Dear colleague,

The early voltage recovery of a hardened oxide after a radiation pulse is set, under the premises below, by the mean square displacement of its holes. Two hopping sites suffice to give the coefficient of the recovery law, and a longer chain shows when that law dominates.

**The general statement**

Let the oxide have thickness $L$ and permittivity $\varepsilon$, with the gate at $x=0$ and the silicon at $x=L$. A pulse at $t=0$ leaves a uniform density $p$ of holes of charge $q$, the electrons being removed at once. A positive gate bias drives the holes toward the silicon. I model your hardened oxide by letting each hole leave at $x=L$, without trapping and without creating interface states. The displacement $d(t)\ge0$, continued as though the oxide went on beyond $L$, does not decrease with time. Its distribution is independent of the starting point and of the other holes.

A sheet charge $\sigma$ at $x$ shifts the flat-band voltage by $-\sigma x/\varepsilon$, so $\Delta V(0)=-qpL^2/2\varepsilon$. For a displacement $d<L$, the holes that started at $x<L-d$ remain and contribute

$$-\frac{qp}{\varepsilon}\int_0^{L-d}(x+d)\,dx=-\frac{qp}{2\varepsilon}\,(L^2-d^2).$$

For $d\ge L$ none remain. Averaging over $d$ gives the recovered fraction

$$R(t)\equiv1-\frac{\Delta V(t)}{\Delta V(0)}=\frac{\langle\min(d,L)^2\rangle}{L^2}.\tag{1}$$

The term linear in $d$ cancels: the remaining holes add $d(L-d)$ to the integral by approaching the silicon, while the departing ones remove $Ld-d^2/2$.

**A chain of sites**

Place $N$ sites at $x_j=(j-\tfrac12)l$, with $j=1,\dots,N$ and $L=Nl$, and give each $pl$ holes per unit area. Each hop moves a hole one step $l$ toward the silicon, and a hop from site $N$ removes it. After $n\le N$ hops the occupied positions add up to

$$l\sum_{j=n+1}^{N}\left(j-\tfrac12\right)=\frac l2\,(N^2-n^2).$$

The chain therefore has the same $\Delta V(0)$ as the continuum, and

$$R_N=\frac{\langle\min(n,N)^2\rangle}{N^2}.\tag{2}$$

This is (1) with $d=nl$, for any $N$, with no discretisation error.

Let the waiting times be independent and identically distributed, the first beginning at $t=0$. For the Laplace transform of their density I take

$$\psi(s)=\frac1{1+u},\qquad u=(s\tau)^a,\qquad 0<a<1,$$

which behaves as $1-(s\tau)^a$ at small $s$. The probability $P_n(t)$ of $n$ hops has the transform $(1-\psi)\psi^n/s$, so that $\sum_n\xi^nP_n$ has the transform $u/[s(1+u-\xi)]$. Expand this in powers of $1/u$. With $z=(t/\tau)^a$, each $1/(su^k)$ inverts to $z^k/\Gamma(1+ka)$, giving

$$\sum_n\xi^nP_n=E_a\big((\xi-1)z\big),\qquad E_a(v)=\sum_{k=0}^\infty\frac{v^k}{\Gamma(1+ka)}.\tag{3}$$

The probability of no hop is $P_0=E_a(-z)$. By Pollard's theorem this Mittag-Leffler function is completely monotone in $z$, so the chosen $\psi$ defines a proper waiting-time distribution. Differentiating (3) at $\xi=1$ gives the factorial moments

$$f_k=\langle n(n-1)\cdots(n-k+1)\rangle=\frac{k!\,z^k}{\Gamma(1+ka)},$$

and hence

$$\langle n^2\rangle=f_1+f_2=\frac{z}{\Gamma(1+a)}+\frac{2z^2}{\Gamma(1+2a)}.\tag{4}$$

The contribution of $f_2$ to $\langle n^2\rangle/N^2$ is the early recovery law

$$R_{\rm e}=\frac{2}{\Gamma(1+2a)}\left(\frac lL\right)^2\left(\frac t\tau\right)^{2a},\tag{5}$$

whose range I derive below.

**Two sites in closed form**

One site gives $R_1=1-E_a(-z)$. Its $z^2$ coefficient is $-1/\Gamma(1+2a)$, which disagrees with (5).

Two sites lie at $L/4$ and $3L/4$. The sum of occupied positions is $L$ before any hop, $3L/4$ after one and zero after two, so $\Delta V(t)/\Delta V(0)=P_0+\tfrac34P_1$. Equation (3) gives $P_1=-z\,dP_0/dz$, and thus

$$R_2=1-E_a(-z)+\frac{3z}{4}\,\frac{d}{dz}E_a(-z).$$

Its power series is

$$R_2=\frac14\left[\frac{z}{\Gamma(1+a)}+\frac{2z^2}{\Gamma(1+2a)}-\frac{5z^3}{\Gamma(1+3a)}+\cdots\right].\tag{6}$$

Since $(l/L)^2=1/4$, the second term is (5), for every $a$. Two sites are thus the smallest chain that contains the law. The first term is the $f_1$ of (4), and the third is the first effect of the cutoff in (2).

For the assumed value $a=$ 0.5, we have $E_{1/2}(-z)=e^{z^2}\operatorname{erfc}z$ and

$$R_2=1-\left(1-\tfrac32z^2\right)e^{z^2}\operatorname{erfc}z-\frac{3z}{2\sqrt\pi}.\tag{7}$$

At this $a$ the second term of (6) overtakes the first at $z=1/\sqrt\pi$. There the magnitude of the third is already $10/3\pi$ times that of the second, a ratio that exceeds one and grows with $z$. In this two-site example, therefore, (5) is at no time the largest term of the series.

**When the law dominates**

For $n>N$ the cutoff removes $n^2-N^2$ from $n^2$. The ratio $(n^2-N^2)/n^3$ has its maximum, $2/(3\sqrt3\,N)$, at $n=\sqrt3\,N$. Consequently

$$\langle n^2\rangle-\frac{2\langle n^3\rangle}{3\sqrt3\,N}\le N^2R_N\le\langle n^2\rangle,\tag{8}$$

where $\langle n^3\rangle=f_3+3f_2+f_1$. Divide by $f_2=N^2R_{\rm e}$. The ratio $f_1/f_2$ falls as $1/z$, and at large $z$ the subtracted term is of order $z/N$. Both bounds on $R_N/R_{\rm e}$ then tend to one in the window

$$1\ll(t/\tau)^a\ll L/l.\tag{9}$$

"Early" thus means after many hops, but while the mean displacement is small against the thickness.

Now take any waiting-time law with $\psi=1-u+o(u)$ as $s\to0$. The transforms of $\langle n^2\rangle$ and $\langle n^3\rangle$ are

$$\frac{\psi(1+\psi)}{s(1-\psi)^2}\sim\frac{2}{su^2},\qquad\frac{\psi(1+4\psi+\psi^2)}{s(1-\psi)^3}\sim\frac{6}{su^3}.$$

Both moments are nondecreasing in time, so Karamata's Tauberian theorem gives $\langle n^2\rangle\sim f_2$ and $\langle n^3\rangle\sim f_3$ at large $t$. How large $t$ must be depends on the waiting-time law, but not on $N$, which does not enter these moments. At such times inequality (8) yields (5) again, provided the chain is long enough that $(t/\tau)^a\ll L/l$.

**Numbers**

From here on I return to $\psi=1/(1+u)$. For $a=1/2$ a chain of any length reduces to one integral. The identity

$$E_{1/2}(-z)=\frac1{\sqrt\pi}\int_0^\infty e^{-y^2/4-zy}\,dy$$

turns (3) into a mixture of Poisson distributions $w_n=\lambda^ne^{-\lambda}/n!$ with mean $\lambda=zy$. Using $nw_n=\lambda w_{n-1}$ and $\sum_{n<N}w_n=\Gamma(N,\lambda)/\Gamma(N)$, where $\Gamma(N,\lambda)$ is the upper incomplete gamma function, the Poisson average of $\min(n,N)^2$ is

$$H_N(\lambda)=N^2+\frac{(\lambda^2+\lambda-N^2)\,\Gamma(N,\lambda)-(\lambda+N)\lambda^Ne^{-\lambda}}{\Gamma(N)}.$$

Therefore

$$N^2R_N=\frac1{\sqrt\pi}\int_0^\infty e^{-y^2/4}H_N(zy)\,dy.\tag{10}$$

The table compares two sites with an assumed long chain of 50 sites. The entries are $N^2R$, so that the last two columns apply to both chains.

| $z$ | Two sites, (7) | Long chain, (10) | No cutoff, (4) | Early law, (5) |
|---|---|---|---|---|
| 0.1 | 0.129 | 0.133 | 0.133 | 0.0200 |
| 1 | 1.47 | 3.13 | 3.13 | 2 |
| 5 | 3.24 | 55.6 | 55.6 | 50 |
| 10 | 3.61 | 211 | 211 | 200 |
| 25 | 3.84 | 925 | 1280 | 1250 |

The early law lies below the long chain in the first four rows, because it omits $f_1$. It lies above in the last row, where the cutoff removes more than $f_1$ adds.

The scaled time $z$ runs along the horizontal axis of the figure, which shows $R_N/R_{\rm e}$ at $a=$ 0.5 for two sites and, as points from the last four rows of the table, for the chain of 50 sites. The long chain lies between the two bounds from (8) and is near the early law at $z=$ 5 and 10, between the excess due to $f_1$ at small $z$ and the deficit due to the cutoff at large $z$. The two-site ratio merely passes through one and falls toward zero, since so short a chain has no window (9).

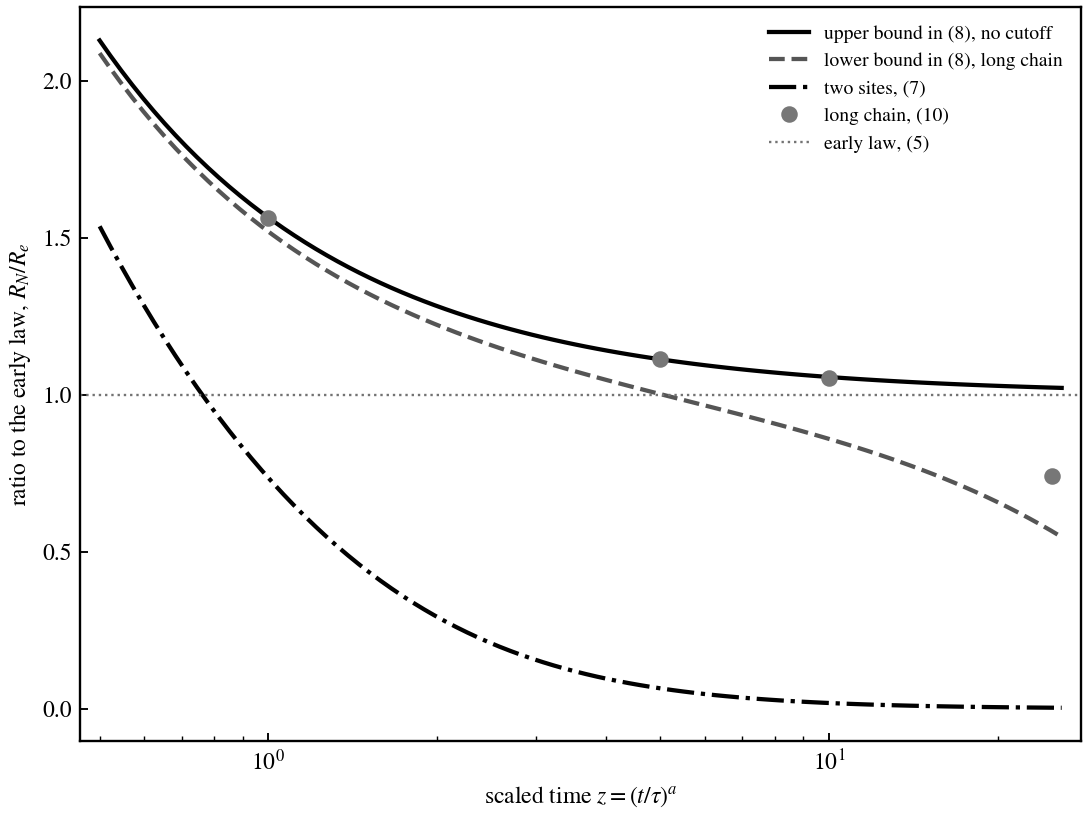

For a model oxide, give the long chain the assumed values $l=$ 1 nm, $\tau=$ 10 ns, relative permittivity 4 and $p=$ 10¹⁷ cm⁻³. Then $L=$ 50 nm and $\Delta V(0)=$ −565 mV. At $t=$ 1000 ns, where $z=$ 10, the model has recovered 47.6 mV. The early law gives 45.2 mV, and the full result exceeds it by 5.3 percent.

For your measurement, the consequence is that within the window (9) the recovered voltage is

$$\Delta V(t)-\Delta V(0)\simeq\frac{qpl^2}{\varepsilon\,\Gamma(1+2a)}\left(\frac t\tau\right)^{2a}.$$

At fixed $p$, $l$ and $\tau$ this is independent of the thickness, and its slope on logarithmic axes is $2a$. For $(t/\tau)^a\ll1$ the chain instead follows the first term of (4), with slope $a$, so fitting (5) to that part of the curve would return half the dispersion exponent.